Response of Dyakonov–Perel spin relaxation in a Rashba layer

The question

The electron gas at a LaAlO₃/SrTiO₃ interface is modelled here as one parabolic band in the xy plane, with z along the interface normal. Its Hamiltonian is

H = ħ²k²/2m + a(k_y σ_x − k_x σ_y),   (1)

where m is the effective mass, a > 0 is the Rashba coefficient and σ_x, σ_y, σ_z are the Pauli matrices, so that the spin is ħσ/2. The sheet density is n and the time between collisions is τ_p. A small, spatially uniform spin polarization is prepared along x, y or z and decays with lifetime τ_x, τ_y or τ_z. The corresponding rates are Γ_i = 1/τ_i.

Starting from a reference state at zero temperature, in which direction and by how much do the lifetimes and their ratio τ_x/τ_z move when

1. the collision time is halved;
2. a gate raises the density;
3. the gas is warmed at fixed density and collision time;
4. the spin–orbit coupling is made different along x and y;
5. the collision time is made four times longer?

The premises are these. Collisions are elastic and isotropic, and they conserve spin. There is no magnetic field and no source of spin relaxation besides the spin–orbit term of (1). The spin splitting is small compared with the Fermi energy E_F, so both spin states share one Fermi circle of radius k_F. The mean free path ℓ = ħk_Fτ_p/m satisfies k_Fℓ ≫ 1, so the electrons obey a kinetic equation. Changes 1 to 4 are treated for weak precession, meaning that a spin turns through a small angle between collisions. Change 5 drops this last premise.

The reference state

The spin–orbit term can be written as (ħ/2)Ω·σ, and the Heisenberg equation then gives dσ/dt = Ω × σ. For a wave vector on the Fermi circle at angle φ to the x axis,

Ω(φ) = Ω₀(sin φ, −cos φ, 0),   Ω₀ = 2ak_F/ħ,   k_F² = 2πn.   (2)

The precession axis lies in the plane, at right angles to the momentum. The angle turned in one collision time is u = Ω₀τ_p, and weak precession means u ≪ 1.

Let s(φ) be the spin polarization of electrons moving in direction φ, and let S = ⟨s⟩ be its average over φ. An isotropic collision redistributes the spin evenly over all directions, so

∂s/∂t = Ω × s − (s − S)/τ_p.   (3)

Write s = S + δs. Since ⟨Ω⟩ = 0, the average of (3) is dS/dt = ⟨Ω × δs⟩. For u ≪ 1 and times long compared with τ_p, the part δs is of order uS. Its time derivative and its own precession are smaller than δs/τ_p by at least a factor u, so to leading order δs = τ_p Ω × S. Expanding the double cross product gives

dS_i/dt = −Σ_j Γ_ij S_j,   Γ_ij = τ_p(⟨Ω²⟩δ_ij − ⟨Ω_iΩ_j⟩).   (4)

A spin component is thus relaxed by the components of Ω perpendicular to it. From (2), ⟨Ω_x²⟩ = ⟨Ω_y²⟩ = Ω₀²/2, while ⟨Ω_xΩ_y⟩ = 0 and Ω_z = 0. The tensor is diagonal, and

1/τ_z = 2/τ_x = 2/τ_y = Γ₀,   Γ₀ = 4a²k_F²τ_p/ħ² = 8πa²nτ_p/ħ².   (5)

This is the Dyakonov–Perel relaxation of a Rashba layer. A spin along z is perpendicular to both components of Ω and a spin along x to one of them, which accounts for the factor 2.

For numbers, assume m = 0.8 mₑ, with mₑ the free-electron mass, a = 3 meV Å and τ_p = 0.1 ps. Assume also a filling of 0.03 electrons per square cell of the (001) plane. For the side of the cell the model takes the room-temperature lattice constant of SrTiO₃, 3.905 Å (compiled value, Zhang 2017), and keeps it at all temperatures. All the results below belong to this model.

The density is n = 1.97 × 10¹³ cm⁻², so k_F = 1.11 nm⁻¹ and E_F = πħ²n/m = 58.9 meV. The splitting is 2ak_F = 0.667 meV, and k_Fℓ = 17.9 and u = 0.101, in keeping with the premises. Equation (5) gives τ_z = 9.74 ps and τ_x = τ_y = 19.5 ps.

Change 1: the collision time is halved

Reasoning. Each collision picks a new precession axis, so the spin direction performs a random walk with steps of order u. It takes about 1/u² steps to lose its orientation. Halving τ_p halves the step and therefore requires four times as many steps, each of which lasts half as long. The lifetimes should double: more scattering preserves the spin longer. The distribution of axes has not changed, so the ratio of the lifetimes should stay at 2.

Calculation. By (5), Γ₀ is proportional to τ_p. The lifetimes become τ_z = 19.5 ps and τ_x = τ_y = 38.9 ps. The new values u = 0.0507 and k_Fℓ = 8.94 still meet the premises.

Change 2: a gate raises the density by a factor 1.2

Reasoning. A larger Fermi circle means faster precession, with Ω₀² proportional to n at fixed a. If τ_p is also fixed, all three rates should rise by 20 percent.

The gate can also act through a. Let it lie on the LaAlO₃ side, and let the electric field vanish deep in the SrTiO₃, where the electrons are taken to be the sole free charge in a medium of constant permittivity ε. By Gauss's law the field at a given depth has magnitude eN/ε, where e is the elementary charge and N is the number of electrons per unit area lying deeper. In an average over the electrons N runs uniformly from 0 to n, so the mean field is en/2ε. If a is assumed proportional to this field, it grows in proportion to n. Since a enters the rate squared, the fractional response triples, and a linear estimate gives a rise of 60 percent.

Calculation. Both cases are covered by assuming a ∝ n^p and τ_p ∝ n^q. Equation (5) then gives

Γ₀ ∝ n^(1 + 2p + q).   (6)

For p = q = 0 the rates are multiplied by 1.20, and τ_z falls to 8.11 ps. For p = 1 and q = 0 they are multiplied by 1.73, which exceeds the linear estimate, and τ_z falls to 5.63 ps. In both cases τ_x/τ_z remains 2.

The sign of the response is the sign of 1 + 2p + q. It vanishes, for example, for p = 0 and q = −1, when the gate leaves the Drude sheet conductance G = ne²τ_p/m unchanged. Indeed (5) can be written Γ₀ = 8πma²G/(e²ħ²). At fixed a and m, changes 1 and 2 therefore act on the spin through the single quantity G.

Change 3: the gas is warmed to 300 K

Assume that τ_p is independent of energy and temperature, and that a and n stay fixed. Assume also that spin-conserving energy exchange is rare on the scale of τ_p but frequent on the scale of τ_z. A small polarization is then described by a small difference between the chemical potentials of the two spin directions. It is distributed over the kinetic energy E with weight −∂f/∂E, where f is the Fermi function.

Reasoning. At energy E the rate for the z component is Γ₀E/E_F, because k² is proportional to E. Spreading a linear function over a symmetric window does not change its mean, so there should be no response until the thermal window reaches the bottom of the band. The window is then cut off on the side of slow relaxation. The rates should rise, by a fraction of the order of the Boltzmann factor exp(−E_F/k_BT), which is 0.103 at this temperature. Here E_F keeps its zero-temperature value πħ²n/m.

Calculation. The density of states is constant, so fixed density means ∫f dE = E_F, with the integral taken from 0 to ∞. This fixes the chemical potential μ through exp(μ/k_BT) = exp(E_F/k_BT) − 1, and the occupation of the band bottom is f(0) = 1 − exp(−E_F/k_BT). Integration by parts gives the weighted mean energy,

∫E(−∂f/∂E) dE / ∫(−∂f/∂E) dE = E_F/f(0).

Hence

Γ_z(T) = 2Γ_x(T) = 2Γ_y(T) = Γ₀/[1 − exp(−E_F/k_BT)].   (7)

The rates rise by 11.4 percent, and τ_z becomes 8.74 ps. At 77 K the rise would be 0.014 percent. The ratio τ_x/τ_z stays at 2, because it has that value at each energy.

Change 4: the coupling is made different along x and y

Let a distortion of the interface turn the spin–orbit term into a[(1 + η)k_y σ_x − (1 − η)k_x σ_y], with an assumed η = 0.2. The band mass and the scattering are kept isotropic.

Reasoning. The component Ω_x grows by the fraction η and Ω_y shrinks by the same fraction. A spin along x is relaxed by Ω_y, so its rate should fall by about 2η. A spin along y is relaxed by Ω_x, so its rate should rise by about 2η. A spin along z feels both, and its rate should not change to first order in η.

Calculation. Now Ω = Ω₀((1 + η) sin φ, −(1 − η) cos φ, 0). The averages ⟨Ω⟩ and ⟨Ω_xΩ_y⟩ still vanish, and (4) gives

Γ_x = (1 − η)²Γ₀/2,   Γ_y = (1 + η)²Γ₀/2,   Γ_z = (1 + η²)Γ₀.   (8)

Relative to the reference state, Γ_x is multiplied by 0.640, Γ_y by 1.44 and Γ_z by 1.04. The single ratio 2 splits into τ_x/τ_z = 3.25 and τ_y/τ_z = 1.44. The sum rule

Γ_z = Γ_x + Γ_y   (9)

survives, since it follows from (4) for any Ω that lies in the plane.

Change 5: the collision time is made four times longer

Reasoning. Equation (5) predicts rates four times larger. However, u is now 0.405, and the polarization decays appreciably within one collision time. The part δs that drains the spin was built up during the preceding interval τ_p, when S was larger than it is at present. The loss relative to the present S therefore exceeds the weak-precession value, and Γ_z should grow by more than a factor of four.

For a spin along x there is an opposing effect. Electrons whose precession axis is perpendicular to x lose their x polarization first, and these are the electrons that do the relaxing. The rate Γ_x should therefore gain less than Γ_z, and τ_x/τ_z should rise above 2.

Calculation. Equation (3) can be solved without expanding in u. For polarization along z, insert s = (P cos φ, P sin φ, S_z). The equation closes on the two amplitudes:

dS_z/dt = Ω₀P,   dP/dt = −Ω₀S_z − P/τ_p.

Solutions proportional to exp(−gt/τ_p) require g(1 − g) = u². The lifetime is now defined by the slowest solution, which governs the decay at long times. For u ≤ 1/2 this has

g_z = [1 − √(1 − 4u²)]/2 = u² + u⁴ + …,   Γ_z = g_z/τ_p.   (10)

For polarization along x, insert s = (S_x + C cos 2φ, C sin 2φ, A cos φ). The amplitude C describes the uneven loss of polarization around the Fermi circle. Equation (3) closes again:

dS_x/dt = −Ω₀A/2,
dA/dt = Ω₀(S_x + C) − A/τ_p,
dC/dt = −Ω₀A/2 − C/τ_p.

The condition for exponential solutions is g(1 − g)² = (u²/2)(1 − 2g). The two sides cannot be equal for real g outside the interval from 0 to 1/2. Inside it the condition reads

g_x = (u²/2)[1 − g_x²/(1 − g_x)²],   Γ_x = Γ_y = g_x/τ_p.   (11)

The left side increases and the right side decreases with g_x, so there is one real root. The three roots of the cubic sum to 2, so the complex pair has real part 1 − g_x/2 and decays faster.

The bracket in (11) has no term linear in g_x. Moreover g_z > u² and g_x < u²/2, which proves that τ_x/τ_z > 2 for 0 < u ≤ 1/2. For small u the ratio is 2(1 + u² + …). In the reference state, (10) exceeds the rate Γ₀ of (5) by 1.0 percent.

With the longer collision time, (10) gives Γ_z = 5.05 Γ₀ and (11) gives Γ_x = 3.97 Γ₀/2, where (5) would have given the factor 4 in both. The ratio of lifetimes rises to 2.54.

The response of Γ_z changes sign if τ_p is lengthened further. Equation (10) can be written Γ_z = 2uΩ₀/[1 + √(1 − 4u²)], which increases with u up to the value Ω₀ at u = 1/2. Beyond that point g is complex with real part 1/2, and S_z oscillates under an envelope that decays at the rate 1/(2τ_p). At fixed Ω₀ the shortest lifetime is thus τ_z = 1/Ω₀ = 0.987 ps, reached at τ_p = 0.493 ps.

The collision time τ_p is varied in the figure at fixed Ω₀ = 1.01 ps⁻¹, and the lifetimes from (10) and (11) are compared with the weak-precession result (5). Near the reference state the two descriptions agree and the lifetimes fall as 1/τ_p, but at u = 1/2 the lifetime τ_z reaches a sharp minimum, beyond which the curve shows the decay time 2τ_p of the envelope. The lifetime τ_x follows (5) further, passes through a smooth minimum at a longer collision time and then approaches 2τ_p from above.

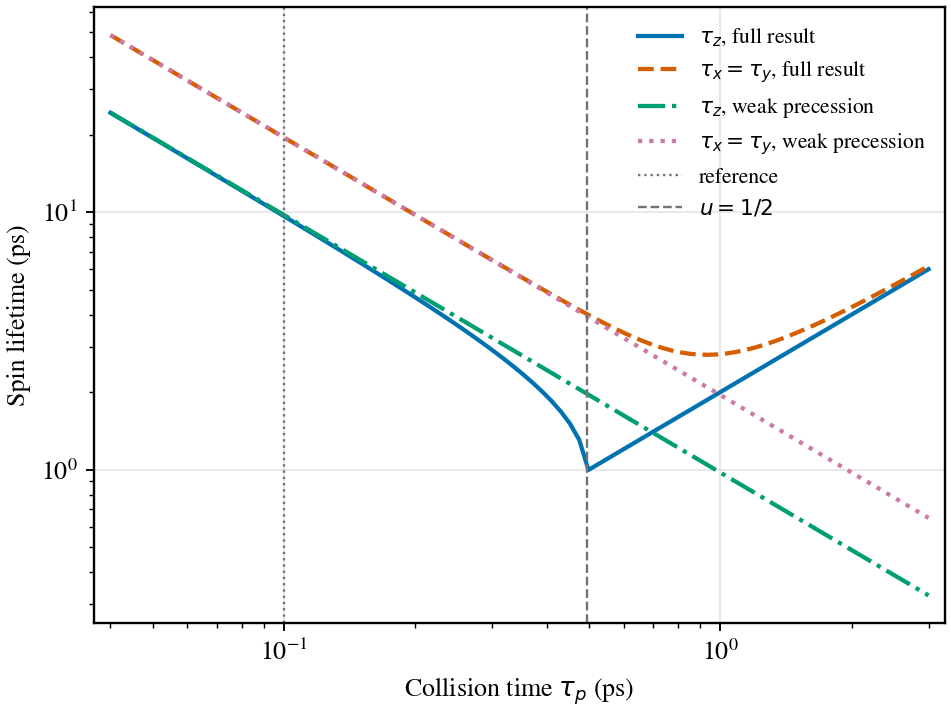

The responses compared

The last row uses (10) and (11), and the other rows use the weak-precession formulas.

| State | τ_x (ps) | τ_y (ps) | τ_z (ps) | τ_x/τ_z |
|---|---|---|---|---|
| Reference | 19.5 | 19.5 | 9.74 | 2 |
| τ_p halved | 38.9 | 38.9 | 19.5 | 2 |
| n raised, a fixed | 16.2 | 16.2 | 8.11 | 2 |
| n raised, a ∝ n | 11.3 | 11.3 | 5.63 | 2 |
| Warmed to 300 K | 17.5 | 17.5 | 8.74 | 2 |
| η = 0.2 | 30.4 | 13.5 | 9.36 | 3.25 |
| τ_p four times longer | 4.91 | 4.91 | 1.93 | 2.54 |

Changes 1 to 3 multiply the three rates by a common factor and leave the anisotropy of (5) intact. Change 4 separates τ_x from τ_y but keeps the sum rule (9). Change 5 keeps τ_x = τ_y but makes Γ_z larger than Γ_x + Γ_y. For u ≤ 1/2, the three lifetimes taken together therefore distinguish the distortion along x and y of change 4 from a departure from weak precession.